# Intrinsic anharmonicity in the thermal pressure and the Grüneisen parameter

In the crystal model used here, phonon frequencies change with temperature for two reasons: the volume changes, and the vibrations act on each other at fixed volume. The second effect is called intrinsic anharmonicity. This tutorial derives its contribution to the free energy, heat capacity, thermal pressure and thermodynamic Grüneisen parameter, and applies the result to a model of MgO at 2000 K and ambient pressure.

## 1. Conventions and premises

The crystal has $N$ atoms, volume $V$ and temperature $T$. With $N$ large, the number of vibrational modes is taken as $3N$. Boltzmann's constant is $k$, the volumetric expansion coefficient is $\alpha=(1/V)(\partial V/\partial T)_P$, and the isothermal bulk modulus is $B=-V(\partial P/\partial V)_T$.

The derivation uses five premises.

1. **Classical statistics.** Each mode obeys $\hbar\omega_i\ll kT$.
2. **Energy in action variables.** A canonical transformation brings the vibrational energy to a form that depends on the mode actions $J_i\ge 0$ and not on their phases:
$$H=E_0(V)+\sum_i\omega_i J_i+\tfrac12\sum_{ij}A_{ij}J_iJ_j,\qquad A_{ij}=A_{ji}.$$
Here $E_0$ is the static lattice energy, $\omega_i(V)$ are the harmonic frequencies and $A_{ij}(V)$ are the anharmonic couplings.
3. **Weak coupling.** Results are kept to first order in $A_{ij}$.
4. **Many partners.** Each ratio $A_{ij}/(\omega_i\omega_j)$ is of order $1/N$.
5. **Observed frequency.** The observed frequency $\Omega_i$ is the thermal mean of $\partial H/\partial J_i$.

The quadratic form in premise 2 matches the expansion of the crystal potential. A displacement scales as $J^{1/2}$, so a quartic term contributes in first order as $J^2$. A cubic term scales as $J^{3/2}$; in second order it is squared and divided by a harmonic energy proportional to $J$, which again gives $J^2$.

**A two-mode example.** Take mass-weighted coordinates $q_1,q_2$ and a coupling $g\,q_1^2q_2^2$. With $q_i=\sqrt{2J_i/\omega_i}\cos\varphi_i$, the phase average of $q_i^2$ is $J_i/\omega_i$. The averaged coupling is therefore
$$\frac{g\,J_1J_2}{\omega_1\omega_2},\qquad\text{so}\qquad A_{12}=A_{21}=\frac{g}{\omega_1\omega_2}.$$

## 2. The free energy to first order

A canonical transformation preserves phase-space volume. Integrating each phase over $2\pi$ and dividing by $2\pi\hbar$ per mode gives the harmonic partition function
$$Z_0=e^{-E_0/kT}\prod_i\frac1\hbar\int_0^\infty e^{-\omega_iJ_i/kT}\,dJ_i
=e^{-E_0/kT}\prod_i\frac{kT}{\hbar\omega_i}.$$
Hence $-kT\ln Z_0=E_0+F_h$, with
$$F_h=kT\sum_i\ln\frac{\hbar\omega_i}{kT}.$$

Call the coupling term $H_1$. The full partition function is $Z_0\langle e^{-H_1/kT}\rangle_0$, where the average uses the harmonic weights. Expanding the logarithm to first order in $A_{ij}$ gives
$$F=E_0+F_h+F_{\rm anh},\qquad F_{\rm anh}=\langle H_1\rangle_0 .$$

The harmonic weight of each action is exponential, and different modes are independent. Therefore
$$\langle J_i\rangle_0=\frac{kT}{\omega_i},\qquad
\langle J_i^2\rangle_0=2\left(\frac{kT}{\omega_i}\right)^2,\qquad
\langle J_iJ_j\rangle_0=\frac{(kT)^2}{\omega_i\omega_j}\quad(i\ne j).$$
Inserting these averages yields
$$F_{\rm anh}=\frac{(kT)^2}{2}\left[\sum_{ij}\frac{A_{ij}}{\omega_i\omega_j}+\sum_i\frac{A_{ii}}{\omega_i^2}\right].$$

By premise 4, the second sum has $3N$ terms of order $1/N$. Its contribution per atom is of order $1/N$ and vanishes for a large crystal. The double sum remains:
$$F_{\rm anh}=\frac{(kT)^2}{2}\sum_{ij}\frac{A_{ij}}{\omega_i\omega_j}.$$

## 3. From couplings to observed frequencies

Differentiating $H$ with respect to $J_i$ produces $\omega_i+\sum_jA_{ij}J_j$. Its thermal mean, to first order, is
$$\Omega_i=\omega_i+kT\sum_j\frac{A_{ij}}{\omega_j}=\omega_i(1+a_iT),\qquad
a_i=k\sum_j\frac{A_{ij}}{\omega_i\omega_j}.$$

To the same order $\ln\Omega_i=\ln\omega_i+a_iT$, so
$$a_i=\left(\frac{\partial\ln\Omega_i}{\partial T}\right)_V .$$
The derivative is taken at fixed volume. A temperature derivative taken at fixed pressure also contains the shift caused by thermal expansion.

Define the mode average $a=(1/3N)\sum_ia_i$. The double sum in the free energy equals $\sum_ia_i/k=3Na/k$, which gives
$$\boxed{F_{\rm anh}=\tfrac32Nk\,a\,T^2}$$

The two-mode example shows the factor of one half. Both modes have $a_1=a_2=kg/(\omega_1^2\omega_2^2)$, and the mean coupling energy is
$$\langle g\,q_1^2q_2^2\rangle_0=\frac{g(kT)^2}{\omega_1^2\omega_2^2}=\tfrac12kT^2(a_1+a_2).$$
One coupling shifts two frequencies, but its energy counts once.

## 4. Entropy, energy and heat capacity

The vibrational entropy follows from $S=-(\partial F/\partial T)_V$:
$$S=k\sum_i\left[1-\ln\frac{\hbar\omega_i}{kT}\right]-3Nk\,aT
=k\sum_i\left[1-\ln\frac{\hbar\Omega_i}{kT}\right].$$
The second equality uses $\ln\Omega_i=\ln\omega_i+a_iT$. Thus the harmonic entropy formula remains valid to first order when the observed frequencies are inserted.

The harmonic free-energy formula does not have this property. Replacing $\omega_i$ by $\Omega_i$ in $F_h$ adds
$$kT\sum_ia_iT=3Nk\,aT^2,$$
which is twice $F_{\rm anh}$. A calculation that starts from observed frequencies should therefore begin with the entropy.

The anharmonic part of the internal energy is
$$U_{\rm anh}=F_{\rm anh}+TS_{\rm anh}
=\tfrac32Nk\,aT^2-3Nk\,aT^2=-\tfrac32Nk\,aT^2.$$
Adding the classical harmonic energy $3NkT$ and differentiating at fixed volume gives
$$\boxed{C_V=3Nk(1-aT)}$$
If the frequencies fall on heating at fixed volume, $a$ is negative and $C_V$ exceeds $3Nk$. If they rise, $a$ is positive and $C_V$ lies below $3Nk$.

## 5. Thermal pressure

Two volume dependences are needed. The harmonic frequencies define the mode Grüneisen parameters and their average:
$$\gamma_i=-\frac{d\ln\omega_i}{d\ln V},\qquad
\gamma=\frac1{3N}\sum_i\gamma_i.$$
For the intrinsic anharmonicity, introduce the further premise
$$a(V)=a_r\left(\frac{V}{V_r}\right)^m,$$
with a reference volume $V_r$, a reference value $a_r$ and a constant exponent $m$. It follows that $V\,da/dV=ma$, for either sign of $a$.

The pressure is $P=-(\partial F/\partial V)_T$. Its harmonic thermal part is
$$P_h=-kT\sum_i\frac{d\ln\omega_i}{dV}=\frac{3NkT\gamma}{V}.$$
Its anharmonic part is
$$\boxed{P_{\rm anh}=-\frac32NkT^2\frac{da}{dV}=-\frac{mF_{\rm anh}}V}$$

The total thermal pressure is their sum:
$$P_{\rm th}=\frac{3NkT}{V}\left(\gamma-\tfrac12m\,aT\right).$$
The static lattice contributes $P_0=-dE_0/dV$. Mechanical equilibrium at an external pressure $P$ requires $P_0=P-P_{\rm th}$. At ambient pressure the thermal pressure is therefore present inside the crystal and is balanced by the static lattice.

## 6. The thermodynamic Grüneisen parameter

The thermodynamic Grüneisen parameter is defined by
$$\gamma_{\rm th}=\frac{\alpha BV}{C_V}.$$
The cyclic rule for partial derivatives converts $\alpha B$ into a temperature derivative at fixed volume:
$$\left(\frac{\partial P}{\partial T}\right)_V
=-\left(\frac{\partial P}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_P
=\alpha B.$$

The static pressure depends on volume alone and drops out. Differentiating $P_{\rm th}$ removes the factor of one half from its quadratic term:
$$\alpha B=\frac{3Nk}{V}(\gamma-m\,aT).$$
Division by $C_V/V$ gives the central result:
$$\boxed{\gamma_{\rm th}=\frac{\gamma-m\,aT}{1-aT}}$$

Since the free energy was derived to first order in $a$, the consistent expansion is
$$\gamma_{\rm th}=\gamma+(\gamma-m)aT+O(a^2T^2).$$
The first-order change vanishes for $m=\gamma$. For negative $a$, it is positive when $m>\gamma$ and negative when $m<\gamma$.

### Which Grüneisen parameter goes into the formula?

The $\gamma$ in the numerator belongs to the harmonic frequencies $\omega_i(V)$. A pressure experiment at temperature $T$ that determines the observed frequencies gives another average:
$$\gamma_{\rm obs}(T)=-\frac1{3N}\sum_i\left(\frac{\partial\ln\Omega_i}{\partial\ln V}\right)_T
=\gamma-m\,aT.$$
In terms of this quantity,
$$\alpha BV=3Nk\,\gamma_{\rm obs},\qquad
\gamma_{\rm th}=\frac{\gamma_{\rm obs}}{1-aT}.$$

The Maxwell relation $(\partial P/\partial T)_V=(\partial S/\partial V)_T$ gives the same result directly from the entropy in Section 4. If $\gamma_{\rm obs}$ is already known at the working temperature, the term $m\,aT$ must not be subtracted again.

## 7. Numerical illustration: an MgO model at 2000 K

The external pressure is 0.1 MPa. The following parameters are assumed, and refer to the volume of the model crystal at this temperature and pressure:

- harmonic Grüneisen parameter $\gamma=1.5$;
- intrinsic anharmonicity $a=-1.5 \times 10^{-5}$ K$^{-1}$;
- volume exponent $m=5$;
- volume per atom $v=V/N=10$ Å$^3$.

**Step 1: check the classical premise.** For one harmonic mode with $x=\hbar\omega/kT$, the quantum heat capacity is
$$\frac{k\,x^2e^x}{(e^x-1)^2}=k\left(1-\frac{x^2}{12}+\dots\right).$$
In a Debye spectrum with Debye temperature $\Theta$, the mode density is proportional to $\omega^2$ up to $k\Theta/\hbar$. The mean of $x^2$ is then $\frac35(\Theta/T)^2$, and the leading fractional reduction of the heat capacity is $(\Theta/T)^2/20$.

The compiled Debye temperature of MgO is 945 K (Råsander 2015, temperature not stated). Using it in the model gives a reduction of 1.12 percent. This is smaller than the intrinsic anharmonic change of 3.00 percent found next. The remaining steps use the classical formulas.

**Step 2: heat capacity.** The dimensionless anharmonicity is $aT=-0.0300$. Therefore
$$\frac{C_V}{3Nk}=1-aT=1.03.$$
The negative $a$ raises the heat capacity above the classical harmonic value.

**Step 3: free energy and pressure.** The anharmonic free energy per atom is
$$\frac{F_{\rm anh}}N=\tfrac32k\,aT^2=−7.76\ \text{meV}.$$
The pressure contributions are:

| Contribution | Formula | Value (GPa) |
|---|---|---|
| Harmonic thermal | $3kT\gamma/v$ | 12.4 |
| Intrinsic anharmonic | $-mF_{\rm anh}/(Nv)$ | 0.621 |
| Total thermal | sum of the two | 13.0 |
| Static lattice | $P-P_{\rm th}$ | −13.0 |

The total thermal pressure and the static lattice pressure add up to the external pressure.

**Step 4: Grüneisen parameter.** The observed-frequency average is $\gamma_{\rm obs}=\gamma-m\,aT=1.65$. If the model crystal is held at fixed volume, its pressure rises at the rate
$$\alpha B=\frac{3k}{v}\gamma_{\rm obs}=6.83\ \text{MPa/K}.$$
The thermodynamic Grüneisen parameter is
$$\gamma_{\rm th}=\frac{\gamma_{\rm obs}}{1-aT}=1.602.$$
The first-order expansion gives 1.605. Entering $\gamma_{\rm obs}$ in place of the harmonic $\gamma$ in the boxed formula would count the shift twice and give 1.748.

For these assumed parameters, intrinsic anharmonicity raises $\gamma_{\rm th}$ from 1.5 to 1.602. The numerator grows by 10.0 percent, while the heat capacity in the denominator grows by 3.00 percent.

All three lines cross at $m=\gamma$, where intrinsic anharmonicity leaves the thermodynamic Grüneisen parameter at its harmonic value. They show $\gamma_{\rm th}$ from the boxed formula against the volume exponent $m$ at three temperatures, with the volume, $\gamma=1.5$ and $a=-1.5 \times 10^{-5}$ K$^{-1}$ held fixed. To the right of the crossing $\gamma_{\rm th}$ lies above $\gamma$, to the left below it, and the lines become steeper as the temperature rises.

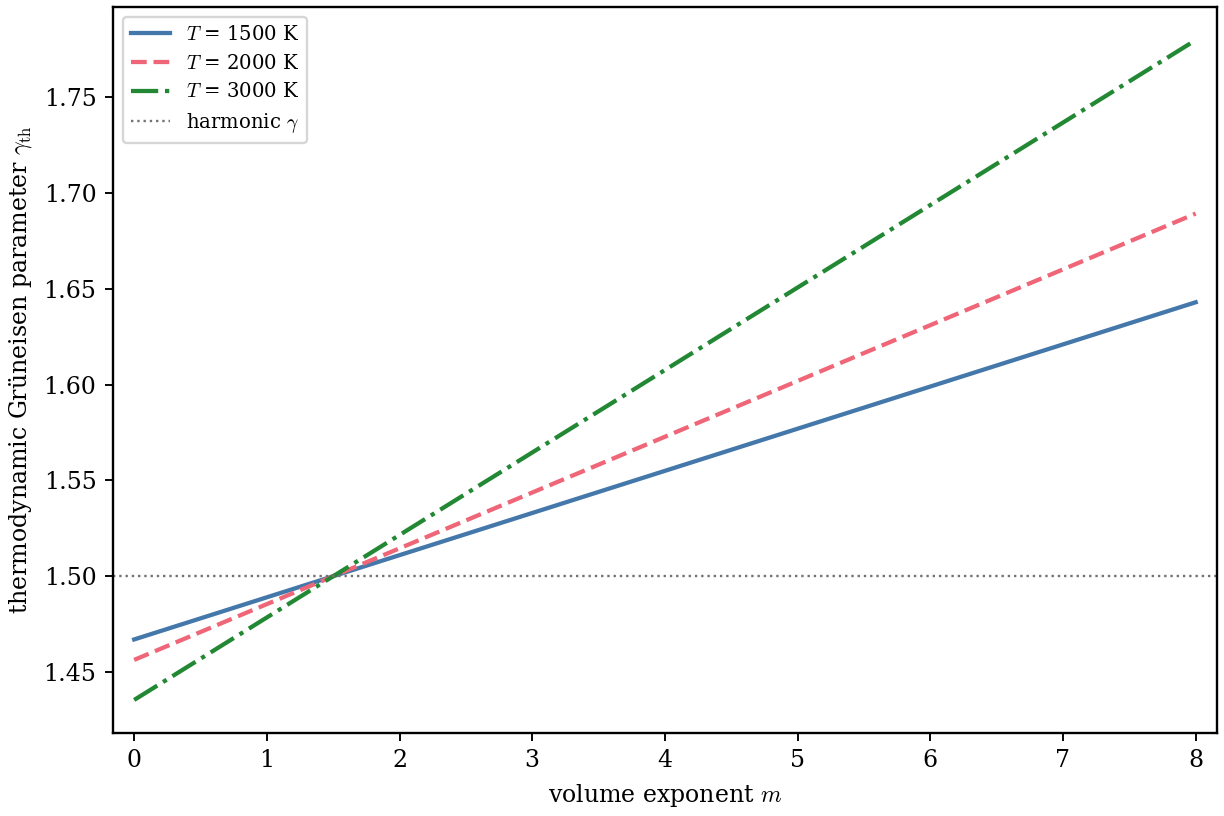

